# Counting traps from a height

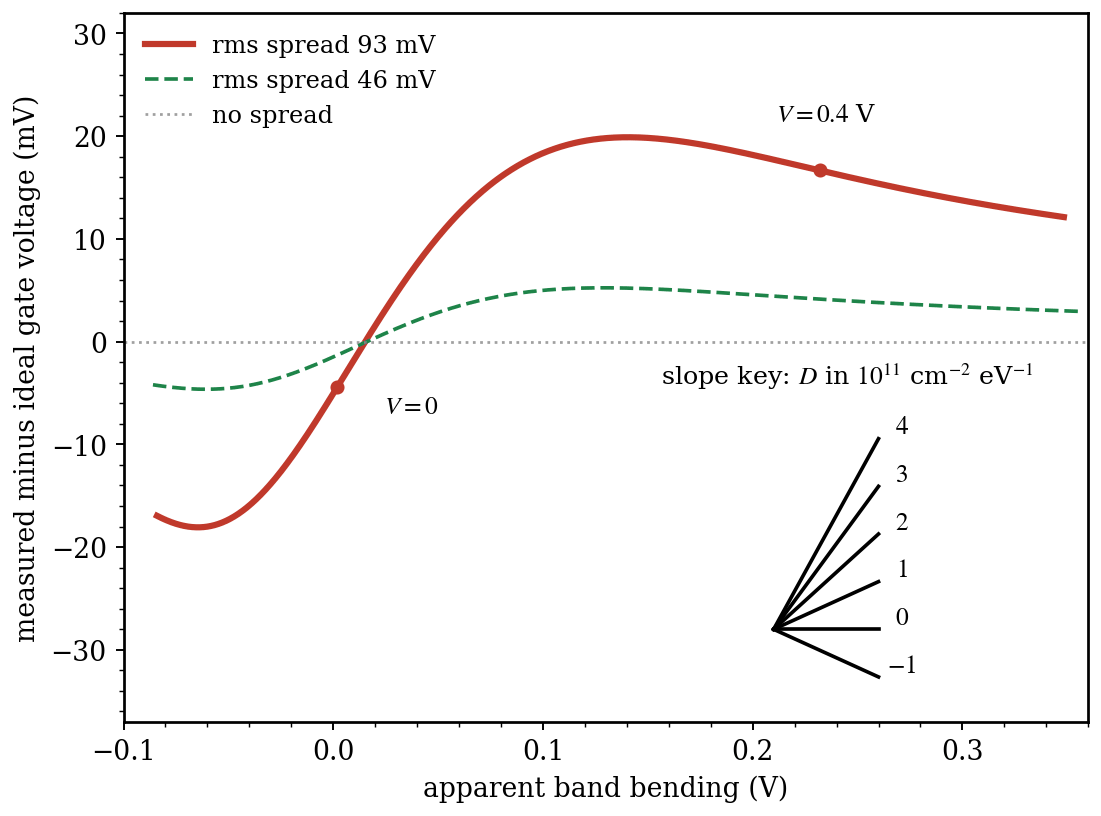

Traps at the interface between silicon and its oxide take up charge as the silicon bands bend. In a metal-oxide-semiconductor capacitor, the gate must then supply extra voltage. If $N$ traps per area each take up one elementary charge $q$ between two values of the band bending, the extra voltage is

$$\Delta V = \frac{qN}{C_\text{ox}}, \qquad\text{so}\qquad N = \frac{C_\text{ox}\,\Delta V}{q},$$

where $C_\text{ox}$ is the oxide capacitance per area. A rise in the figure therefore counts traps, and its slope gives their density in energy, $D$.

The curves are calculated for p-type silicon under 20 nm of oxide, with minority electrons neglected. The "measured" voltage is thus a simulated one. The bending is called apparent because it is inferred: it is the bending at which an ideal, uniform capacitor would have the same high-frequency capacitance.

## An estimate from trough to crest

For this oxide $C_\text{ox} = 172.7\ \text{nF/cm}^2$, so each 10 mV of rise stands for

$$N = \frac{(172.7\times10^{-9})(0.010)}{1.602\times10^{-19}} \approx 1.1\times10^{10}\ \text{cm}^{-2}.$$

Read the height of the red curve from its trough to its crest and convert it. You should find about $4\times10^{10}$ traps per cm².

Now lay a ruler from trough to crest and compare its tilt with the slope key. The matching ray gives the average $D$ over this stretch. Multiply it by the horizontal distance between the two turning points, with 1 V of bending counting as 1 eV, and you recover your $N$. At the point marked $V=0$ the curve is steeper than the ruler, so the local density is above the average.

## Traps that are not there

The model contains no traps at all. Its capacitor is a mosaic of patches whose curves of capacitance against voltage are identical in shape but shifted along the voltage axis. "Spread" is the rms size of these shifts. Adding shifted curves smears out their steepest part, near flat band (zero bending). The gate must then sweep further to produce the same change in capacitance, just as it would if traps were filling.

Repeat the count for the dashed curve, where the spread is half as large. The number of imitated traps falls to roughly a quarter. Shifts to either side cancel to first order, so the leading error grows as the square of the spread.

To the right of the crest, the red curve descends. Its slope at $V=0.4$ V lies between two rays of the key, one of them labelled with a negative density. No real set of traps has a negative density, so a descent like this means that the ideal comparison curve does not fit the device. Patches can cause that, and so can a wrong value for the doping.